# Overdamped diffusion over a cosine surface potential

## 1. Premises and conventions

An adsorbate of mass $m$ moves along one surface coordinate $X(t)$.

- **Potential.** Period $a$, barrier $E$, minima at $x=na$ with integer $n$:
$$V(x)=\frac E2\left[1-\cos\frac{2\pi x}{a}\right].$$
- **Friction.** The friction force is $-m\gamma\dot X$. The rate $\gamma$ has the unit 1/s and does not depend on position.
- **Noise.** The surface at temperature $T$ exerts a white random force $\xi(t)$ of zero mean, of the strength that keeps free velocities thermal:
$$m\ddot X=-V'(X)-m\gamma\dot X+\xi(t).$$
- **High friction.** (a) The probability flux changes slowly on the time $1/\gamma$. (b) Velocities are thermal at each position, with mean square $k_BT/m$.

Abbreviations: $\beta=1/(k_BT)$ and $z=E/(2k_BT)$, so that $\beta V=z[1-\cos(2\pi x/a)]$. A bar is the plain average over one period, $\overline f=\frac1a\int_0^a f\,dx$.

The diffusion coefficient is defined by the long-time spread,
$$D=\lim_{t\to\infty}\frac{\langle[X(t)-X(0)]^2\rangle}{2t}.$$

**Claim.**
$$D=\frac{k_BT}{m\gamma}\,\frac{1}{I_0\!\left(E/2k_BT\right)^2},\qquad I_0(z)=\frac1{2\pi}\int_0^{2\pi}e^{z\cos\theta}\,d\theta .$$

## 2. From Newton's equation to the flux

Density and flux are
$$p(x,t)=\langle\delta(x-X)\rangle,\qquad J(x,t)=\langle\dot X\,\delta(x-X)\rangle .$$
Differentiating $p$ in time gives $\partial_tp=-\partial_xJ$. Differentiating $J$ gives
$$\partial_tJ=\langle\ddot X\,\delta(x-X)\rangle-\partial_x\langle\dot X^2\delta(x-X)\rangle .$$

Insert the equation of motion. The noise at time $t$ is independent of $X(t)$, which depends on earlier noise, so its term averages to zero. With premise (b),
$$\partial_tJ=-\gamma J-\frac{V'}{m}p-\frac{k_BT}{m}\partial_xp .$$
Premise (a) drops $\partial_tJ$ against $\gamma J$:
$$J=-D_0\left(\partial_xp+\beta V'p\right)=-D_0\,e^{-\beta V}\partial_x\!\left(e^{\beta V}p\right),\qquad D_0=\frac{k_BT}{m\gamma}.$$

For constant $V$ this is free diffusion with coefficient $D_0$. For $p\propto e^{-\beta V}$ the flux vanishes.

## 3. Evolution of averages

Let $f(x)$ be smooth, and let $f$ and $f'$ grow no faster than a power of $x$. The force is bounded, so a density that starts in one cell has Gaussian tails at any finite time. Two integrations by parts then leave no boundary terms:
$$\frac{d}{dt}\langle f(X)\rangle=\int f'J\,dx=\langle Lf\rangle,\qquad Lf=D_0\,e^{\beta V}\left(e^{-\beta V}f'\right)' .$$
Written out, $Lf=D_0(f''-\beta V'f')$. The product rule gives
$$L(f^2)=2f\,Lf+2D_0\,(f')^2. \tag{1}$$

## 4. A coordinate without drift

Seek $y(x)$ with $Ly=0$, $y(0)=0$ and $y(x+a)=y(x)+a$. The first condition makes $e^{-\beta V}y'$ constant. The last one fixes the constant:
$$y'(x)=\frac{e^{\beta V(x)}}{\overline{e^{\beta V}}} . \tag{2}$$

Fix the starting point $X(0)=x_0$ and put $f=y-y(x_0)$ in (1). Since $Lf=0$,
$$\frac{d}{dt}\big\langle[y(X)-y(x_0)]^2\big\rangle=2D_0\,\langle y'(X)^2\rangle . \tag{3}$$

Now draw $x_0$ from the equilibrium density of one cell,
$$w(x)=\frac{e^{-\beta V(x)}}{a\,\overline{e^{-\beta V}}},\qquad 0\le x<a .$$
Fold the density into this cell: $P(x,t)=\sum_np(x+na,t)$. Because $V$ is periodic, $P$ obeys the same evolution equation as $p$, with periodic ends. It starts as $w$, which carries no flux, so $P=w$ at all times. The function $y'^2$ is periodic, hence its average needs $P$ alone:
$$\langle y'^2\rangle=\int_0^a w\,y'^2dx=\frac{\overline{e^{-\beta V}e^{2\beta V}}}{\overline{e^{-\beta V}}\;\big(\overline{e^{\beta V}}\big)^2}=\frac1{\overline{e^{\beta V}}\;\overline{e^{-\beta V}}} .$$

The right side of (3) is thus constant in time, and
$$\big\langle[y(X(t))-y(X(0))]^2\big\rangle=\frac{2D_0\,t}{\overline{e^{\beta V}}\;\overline{e^{-\beta V}}} .$$

**Back to $x$.** The function $y$ increases and satisfies $y(na)=na$, so $|y(x)-x|<a$. The displacements in $x$ and $y$ therefore differ by less than $2a$. By the triangle inequality their root mean squares also differ by at most $2a$. This bounded difference drops out of the limit that defines $D$:
$$D=\frac{D_0}{\overline{e^{\beta V}}\;\overline{e^{-\beta V}}} . \tag{4}$$

## 5. The cosine potential

With $\theta=2\pi x/a$,
$$\overline{e^{\pm\beta V}}=e^{\pm z}\,\frac1{2\pi}\int_0^{2\pi}e^{\mp z\cos\theta}d\theta=e^{\pm z}I_0(z).$$
The sign in front of the cosine does not matter, because a shift $\theta\to\theta+\pi$ reverses it. In the product of the two averages the factors $e^{z}$ and $e^{-z}$ cancel:
$$\boxed{D=\frac{k_BT}{m\gamma}\,\frac1{I_0(E/2k_BT)^2}} \tag{5}$$

The period $a$ has dropped out. At fixed $E$, $T$, $m$ and $\gamma$, stretching the potential leaves $D$ unchanged.

## 6. The same result from hopping times

Start at the minimum $x=0$. Let $\tau$ be the mean time until a neighbouring minimum, $+a$ or $-a$, is first reached.

Take $f$ with $Lf=-1$ and $f(\pm a)=0$, and remove the particle at $\pm a$, so that $p(\pm a,t)=0$. The boundary terms of Section 3 vanish again. Then $\frac{d}{dt}\int fp\,dx=-S(t)$, where $S$ is the probability of not having arrived. Integration over all times gives $f(0)=\int_0^\infty S\,dt=\tau$.

Since $V$ is even, so is $f$, and $f'(0)=0$. Integrating $Lf=-1$ twice,
$$\tau=\frac1{D_0}\int_0^a dx\,e^{\beta V(x)}\int_0^x du\,e^{-\beta V(u)} .$$
The substitution $x\to a-x$, $u\to a-u$ leaves $V$ unchanged and turns the inner range into $x<u<a$. The two forms are equal, and their sum is the full product of integrals. Hence
$$\tau=\frac{a^2}{2D_0}\;\overline{e^{\beta V}}\;\overline{e^{-\beta V}}=\frac{a^2}{2D} . \tag{6}$$

Successive arrivals form a random walk with steps $\pm a$. Reflection symmetry makes both signs equally likely and independent of the durations. In a long time $t$ the mean number of steps grows as $t/\tau$, so the mean square displacement grows as $a^2t/\tau=2Dt$, in agreement with (4).

## 7. The two limits

**Low barrier, $E\ll k_BT$.** Expanding the exponential in the integral gives $I_0(z)=1+z^2/4+\dots$, so
$$D=\frac{k_BT}{m\gamma}\left[1-\frac{E^2}{8(k_BT)^2}+\dots\right].$$
At $E=0$ this is free Brownian motion.

**High barrier, $E\gg k_BT$.** Write
$$I_0(z)=\frac{e^z}{\pi}\int_0^\pi e^{-z(1-\cos\theta)}d\theta$$
and set $\theta=s/\sqrt z$. The integrand tends to $e^{-s^2/2}$. It stays below $e^{-2s^2/\pi^2}$, because $1-\cos\theta\ge2\theta^2/\pi^2$ on the range. The limit may therefore be taken under the integral:
$$I_0(z)\to\frac{e^z}{\pi\sqrt z}\int_0^\infty e^{-s^2/2}ds=\frac{e^z}{\sqrt{2\pi z}} .$$
With (5) and (6),
$$D\to D_{\rm hop}=\frac{\pi E}{m\gamma}\,e^{-E/k_BT},\qquad \tau\to\frac{m\gamma a^2}{2\pi E}\,e^{E/k_BT}. \tag{7}$$
This is activated hopping with activation energy $E$.

The high-barrier form rises above free diffusion around $E=k_BT$, while the full result (5) falls steadily from $D_0$. Both are plotted as $D/D_0$ against $E/k_BT$, a scaling in which no other parameter remains. Towards high barriers the two curves draw together as they fall towards zero.

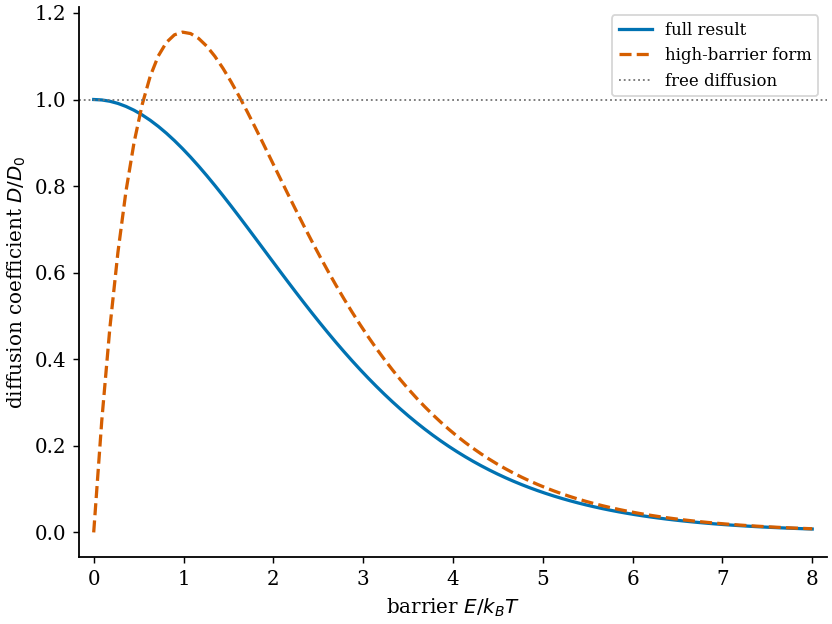

**Slope between the limits.** Let $\gamma$ be independent of temperature. With $I_0'=I_1$, (5) gives the apparent activation energy
$$E_{\rm app}=-\frac{d\ln D}{d\beta}=k_BT+E\,\frac{I_1(z)}{I_0(z)} . \tag{8}$$
For $E\to0$ it equals $k_BT$, the slope of $D_0\propto T$. For large $z$, the ratio $I_1/I_0$ is the average of $\cos\theta$ with weight $e^{z\cos\theta}$. The substitution above gives $1-I_1/I_0\to1/(2z)=k_BT/E$. The term $k_BT$ in (8) is then cancelled, and $E_{\rm app}\to E$.

## 8. Illustration: benzene on graphite as a projected model

**Model.** The centre of mass of a benzene molecule, $m=$ 78.11 amu, moves along a line parallel to a shortest lattice vector of the graphite basal plane. Orientation, height and the second lateral coordinate are held fixed. A shift by one lattice constant maps the surface onto itself, so the potential on this line has period $a=$ 2.461 Å (compiled value at 300 K, Wikipedia).

The temperature is 300 K. The cosine shape, the barrier $E=$ 100 meV and the friction rate $\gamma=$ 10¹⁴ s$^{-1}$ are assumed. The results below belong to this model.

**Check of the premises.** Near a minimum $V\approx\frac12m\omega_0^2x^2$ with
$$\omega_0=\frac{2\pi}{a}\sqrt{\frac{E}{2m}} .$$
There the flux equation makes the mean position relax at the rate $\omega_0^2/\gamma$.

- Premise (a) asks that this rate be small against $\gamma$. The ratio is $(\omega_0/\gamma)^2=$ 0.0040.
- A thermal velocity persists over the distance $\ell=\sqrt{k_BT/m}/\gamma$. Premise (b) asks that $\ell$ be small against the length $a/2\pi$ on which the force varies. The ratio is $2\pi\ell/a=$ 0.046.

Both ratios are below one tenth.

**Evaluation.** The argument is $z=E/(2k_BT)=$ 1.93, which gives $I_0(z)=$ 2.18.

| Quantity | Formula | Value |
|---|---|---|
| Free diffusion | $D_0=k_BT/(m\gamma)$ | 3.19 × 10⁻¹⁰ m²/s |
| Diffusion over the cosine | (5) | 6.73 × 10⁻¹¹ m²/s |
| Reduction by the potential | $D/D_0$ | 0.211 |
| High-barrier form | $D_{\rm hop}$ in (7) | 8.11 × 10⁻¹¹ m²/s |
| Mean time to a neighbouring minimum | (6) | 450 ps |
| Apparent activation energy | (8) | 94.5 meV |

At these parameters the high-barrier form exceeds the full result by the factor 1.20, and the apparent activation energy lies below the barrier $E$. The model thus sits between free motion and the hopping limit, and (5) gives its diffusion coefficient as 6.73 × 10⁻¹¹ m²/s.